# Critical damping of a transition-edge sensor

## Two equations for one pixel

**Lecturer:** A transition-edge sensor is a superconducting film biased within its resistive transition, where a rise in temperature raises the resistance. Our model of a molybdenum-gold X-ray pixel is a single heat capacity $C$ at a uniform temperature $T$, which loses a power $P_b(T)$ to a silicon substrate held at fixed temperature. Its resistance $R(T)$ depends on temperature and not on current. A source of constant voltage $V$ drives a current $I$ through the film and a series inductance $L$. The load resistance, meaning all other resistance in the loop, is zero. Kirchhoff's voltage law and the energy balance read

$$L\frac{dI}{dt}=V-IR(T),\qquad C\frac{dT}{dt}=I^2R(T)-P_b(T). \tag{1}$$

**Student:** You have specified neither $R(T)$ nor $P_b(T)$. How can that have a solution in closed form?

**Lecturer:** We work to first order in the departures $\delta I$ and $\delta T$ from a steady state, so two slopes suffice. The steady state has temperature $T_0$, resistance $R_0$, current $I_0=V/R_0$ and Joule power $P_0=I_0^2R_0=P_b(T_0)$. With the derivatives taken at $T_0$, define

$$G=\frac{dP_b}{dT},\qquad \alpha=\frac{T_0}{R_0}\frac{dR}{dT},\qquad \tau=\frac{C}{G},\qquad g=\frac{\alpha P_0}{GT_0}.$$

Here $\tau$ is the thermal time. The loop gain $g$ is the extra Joule heating per kelvin at fixed current, divided by the extra cooling per kelvin. We take $G>0$ and $g>1$. To first order, equations (1) become

$$L\frac{d\,\delta I}{dt}=-R_0\,\delta I-\frac{gG}{I_0}\,\delta T,\qquad C\frac{d\,\delta T}{dt}=2I_0R_0\,\delta I+(g-1)G\,\delta T.$$

Introduce the pure numbers $x=\delta I/I_0$, $y=G\,\delta T/P_0$, $s=t/\tau$ and $\ell=L/(R_0\tau)$. With a dot for $d/ds$,

$$\ell\,\dot x=-x-gy,\qquad \dot y=2x+(g-1)y. \tag{2}$$

A photon of energy $E$, turned into heat instantly at $s=0$, raises the temperature by $E/C$, while the inductance keeps the current continuous. The pulse therefore starts from $x=0$ and $y=y_0=E/(P_0\tau)$.

**Student:** Why carry two variables? Wouldn't the temperature alone make a smaller model?

**Lecturer:** Try it in both limits. With $\ell=0$ the current follows the temperature, $x=-gy$, and then $\dot y=-(g+1)y$: a warmer film draws less power and the disturbance decays. With the current frozen, $x=0$, we get $\dot y=(g-1)y$: a warmer film dissipates more and the disturbance grows. Each limit has one real rate, so it cannot oscillate and has no pair of rates that could merge. Two variables make the smallest model with critical damping, and $\ell$ carries it from one limit to the other.

## A pixel with whole-number rates

**Student:** Then give me a pixel that I can solve by hand.

**Lecturer:** The operating resistance is $R_0$ = 10 mΩ. The other parameters are assumed, so the numbers that follow belong to the model and are not properties of molybdenum or gold: $T_0$ = 100 mK, $C$ = 1 pJ/K, $G$ = 200 pW/K, $P_0$ = 5 pW and $\alpha$ = 32. They give $I_0$ = 22.4 µA, $V$ = 224 nV, $\tau$ = 5 ms and $g=8$. The unit of inductance is $R_0\tau$ = 50 µH.

Look for solutions of (2) proportional to $e^{-\lambda s}$, so that a positive real part of $\lambda$ means decay. The amplitudes obey

$$(1-\ell\lambda)\,x+8y=0,\qquad 2x+(7+\lambda)\,y=0.$$

A nonzero solution requires $(1-\ell\lambda)(7+\lambda)=16$, or

$$\ell\lambda^2-(1-7\ell)\lambda+9=0. \tag{3}$$

We call the response overdamped if the two rates are positive and distinct, critically damped if they are positive and equal, and oscillatory if they are not real. The discriminant of (3) factorises:

$$(1-7\ell)^2-36\ell=49\ell^2-50\ell+1=(49\ell-1)(\ell-1).$$

The rates coincide at $\ell=1/49$ and at $\ell=1$, and they are complex between these values.

**Student:** Two zeros. Doesn't that give me two critically damped designs, one with a small coil and one with a large coil?

**Lecturer:** The discriminant says that the rates are equal, and it leaves their sign open. Put the two values into (3). At $\ell=1/49$ it becomes $(\lambda-21)^2=0$, but at $\ell=1$ it becomes $(\lambda+3)^2=0$. The second double root describes growth.

The sum and the product of the roots show where the sign changes:

$$\lambda_1+\lambda_2=\frac1\ell-7,\qquad \lambda_1\lambda_2=\frac9\ell. \tag{4}$$

The product is positive, so real roots share a sign, and complex roots share a real part. The sum therefore decides stability: both modes decay for $\ell<1/7$ and both grow for $\ell>1/7$. Here is one solution of (3) for each kind of behaviour.

| $\ell$ | $L$ (µH) | $\lambda_1,\ \lambda_2$ | Response |
|---|---|---|---|
| $1/55$ | 0.909 | $15,\ 33$ | overdamped |
| $1/49$ | 1.02 | $21,\ 21$ | critically damped |
| $1/25$ | 2 | $9\pm12i$ | decaying oscillation |
| $1/7$ | 7.14 | $\pm3\sqrt7\,i$ | undamped oscillation |
| $1/3$ | 16.7 | $-2\pm\sqrt{23}\,i$ | growing oscillation |
| $1$ | 50 | $-3,\ -3$ | growth, double root |
| $5/3$ | 83.3 | $-1,\ -27/5$ | growth without oscillation |

**Student:** An inductor supplies no net energy over a cycle. How can adding one make the pixel unstable?

**Lecturer:** The energy comes from the voltage source, and the inductor delays the drop in current that would cut the heating. The current responds in the electrical time $L/R_0$, while at frozen current a temperature excess grows by a factor $e$ in the time $\tau/7$. The condition $\ell<1/7$ says that the electrical time must be the shorter of the two. At equality the pixel oscillates without damping at $3\sqrt7/(2\pi\tau)$ = 253 Hz.

## The pulses

**Student:** Rates are not yet a signal. What does the current do after a photon arrives?

**Lecturer:** The initial conditions and (2) give $x(0)=0$ and $\dot x(0)=-gy_0/\ell$. For distinct rates, the combination of the two modes that meets them is

$$x(s)=-\frac{gy_0}{\ell}\,\frac{e^{-\lambda_1s}-e^{-\lambda_2s}}{\lambda_2-\lambda_1}. \tag{5}$$

As the rates merge at a value $\lambda$, the last fraction tends to $s\,e^{-\lambda s}$. The temperature follows from the first of equations (2), as $y=-(x+\ell\dot x)/g$. At $\ell=1/49$ we obtain

$$x=-8\cdot49\,y_0\,s\,e^{-21s},\qquad y=y_0(1+28s)\,e^{-21s}.$$

The current dips once and returns without crossing its steady value. The dip is deepest at $s=1/21$, where $x=-56y_0/(3e)$. A photon of 1 keV raises the temperature at first by 0.160 mK, so that $y_0$ = 0.00641. The current then falls by 0.984 µA, or 4.40 percent, at 238 µs after absorption.

At $\ell=1/25$, equation (5) gives

$$x=-\frac{50}{3}\,y_0\,e^{-9s}\sin 12s.$$

This pulse rings at 382 Hz, and each extremum is smaller in magnitude than the preceding one by the factor $e^{-3\pi/4}$ = 0.0948. At $\ell=1$ the solution is

$$x=-8y_0\,s\,e^{3s},\qquad y=y_0(1+4s)\,e^{3s}.$$

It has the same form as the critically damped pulse, but its exponential grows by a factor $e$ every 1.67 ms. Since we work to first order in $x$ and $y$, its meaning is that the pixel leaves the operating point.

**Student:** I still doubt that critical damping is the fastest choice. Your overdamped row has the rate 33, which beats 21.

**Lecturer:** Both exponentials enter (5) with weights of equal magnitude, so the slower one sets the tail, and in that row it has the rate 15. To cover every inductance, eliminate $\ell$ from (4):

$$(\lambda_1-9)(\lambda_2-9)=\frac9\ell-9\left(\frac1\ell-7\right)+81=12^2.$$

For $\ell<1/49$ the two factors are real and distinct. Their product is positive and so is their sum, $1/\ell-25$, so both are positive. The smaller factor is then below 12, and the slower rate is below 21. For $\ell>1/49$ the mean of the two rates, $(1/\ell-7)/2$, is below 21, so at least one real part is below 21 as well. The decay rate of the tail is therefore greatest at $\ell=1/49$.

**Student:** Don't I lose signal by shortening the pulse?

**Lecturer:** Its area stays the same. For any stable pixel, let $X$ and $Y$ be the integrals of $x$ and $y$ over $s$ from zero to infinity. Integrating (2) gives $0=-X-gY$ and $-y_0=2X+(g-1)Y$, in which $\ell$ has dropped out. Hence $X=-gy_0/(g+1)$, or

$$-V\int_0^\infty\delta I\,dt=\frac{g}{g+1}\,E.$$

In our pixel the source delivers less energy by $8/9$ of the photon energy, 889 eV, at every stable inductance.

## Comparison with the general statement

**Student:** You chose $g=8$ so that everything would factorise. Might the growing double root be an accident of that choice?

**Lecturer:** Repeat the steps with any $g>1$. The condition for a nonzero solution of (2) is $(1-\ell\lambda)(g-1+\lambda)=2g$, that is,

$$\ell\lambda^2-[1-(g-1)\ell]\,\lambda+(g+1)=0. \tag{6}$$

Its discriminant is

$$D=(g-1)^2\ell^2-2(1+3g)\,\ell+1.$$

Since $(1+3g)^2-(g-1)^2=8g(g+1)$, it vanishes at the two inductances

$$\boxed{L_\pm=R_0\tau\,\frac{1+3g\pm2\sqrt{2g(g+1)}}{(g-1)^2}} \tag{7}$$

The coefficient of $\ell^2$ in $D$ is positive, so $D$ is negative and the response oscillatory for $L_-<L<L_+$. For $g=8$ the fraction in (7) is $(25\pm24)/49$, which reproduces $\ell=1$ and $\ell=1/49$.

The numerator in (7) is $(\sqrt{2g}\pm\sqrt{g+1})^2$, and $g-1$ is the product of $\sqrt{2g}+\sqrt{g+1}$ and $\sqrt{2g}-\sqrt{g+1}$. An equivalent form is therefore

$$L_\pm=\frac{R_0\tau}{\left(\sqrt{2g}\mp\sqrt{g+1}\right)^2}. \tag{8}$$

Choosing $g=8$ made the two square roots equal to 4 and 3.

By (6) the sum of the rates is $1/\ell-(g-1)$, and a double root is half of that sum. Inserting (8) gives

$$\lambda(L_\pm)=g+1\mp\sqrt{2g(g+1)}.$$

For our pixel this is $9\mp12$, as we found. In general $2g(g+1)$ exceeds $(g+1)^2$ whenever $g>1$. The double root at $L_+$ is thus negative for every such gain, and the one at $L_-$ is positive.

**Student:** Then how much room is there between critical damping and instability?

**Lecturer:** The product of the rates, $(g+1)/\ell$, is positive, so stability ends where their sum vanishes, at

$$L_s=\frac{R_0\tau}{g-1}=\sqrt{L_-L_+}.$$

The second equality follows from (8). On a logarithmic scale the stability limit lies midway through the oscillatory range. With $q=\sqrt{(g+1)/(2g)}$, the margin is

$$\frac{L_s}{L_-}=\frac{1+q}{1-q}.$$

As $g$ rises, $q$ falls towards $1/\sqrt2$, so the margin falls towards $3+2\sqrt2$ = 5.83 and stays above it. Keeping $R_0$ and $\tau$ fixed and assuming other gains, we get:

| $g$ | $L_-$ (µH) | $L_s$ (µH) | $L_+$ (µH) | $L_s/L_-$ |
|---|---|---|---|---|
| 2 | 3.59 | 50 | 696 | 13.9 |
| 8 | 1.02 | 7.14 | 50 | 7 |
| 20 | 0.420 | 2.63 | 16.5 | 6.26 |
| 50 | 0.170 | 1.02 | 6.12 | 6.00 |

**Student:** The denominator of (7) vanishes as $g$ approaches 1. Do I need an infinite coil for critical damping there?

**Lecturer:** No: by (8), $L_-$ tends to $R_0\tau/8$. It is $L_s$ and $L_+$ that diverge, because the growth rate at frozen current, $(g-1)/\tau$, tends to zero.

Compared with $L_-$, both $L_s$ and $L_+$ climb steeply as the gain falls towards 1, as the plot of all three against $g$ at fixed $R_0\tau$ = 50 µH shows. On the logarithmic axes $L_s$ runs midway between the other two and divides the oscillatory range into a decaying band below it and a growing band above it. The vertical line marks our pixel, $g=8$, and crosses the curves at 1.02, 7.14 and 50 µH.

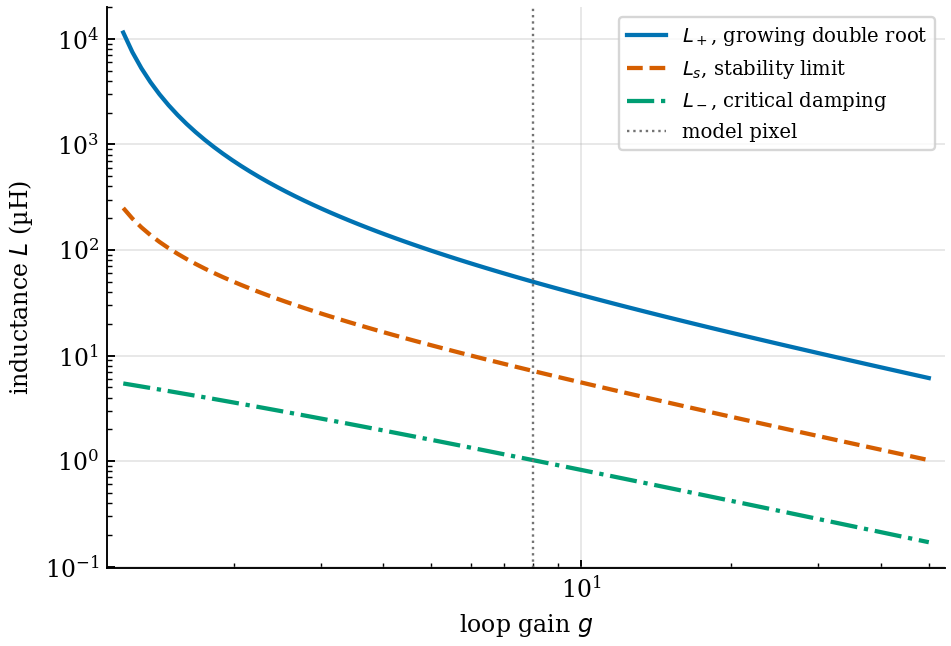

For small signals, zero load resistance, a resistance independent of current and $g>1$, the response is therefore overdamped below $L_-$ and critically damped at $L_-$. It oscillates between $L_-$ and $L_+$, decaying below $L_s$ and growing above it. At $L_+$ the rates merge again, and from there on the disturbance grows without oscillation. The model pixel is critically damped at 1.02 µH and is stable below 7.14 µH.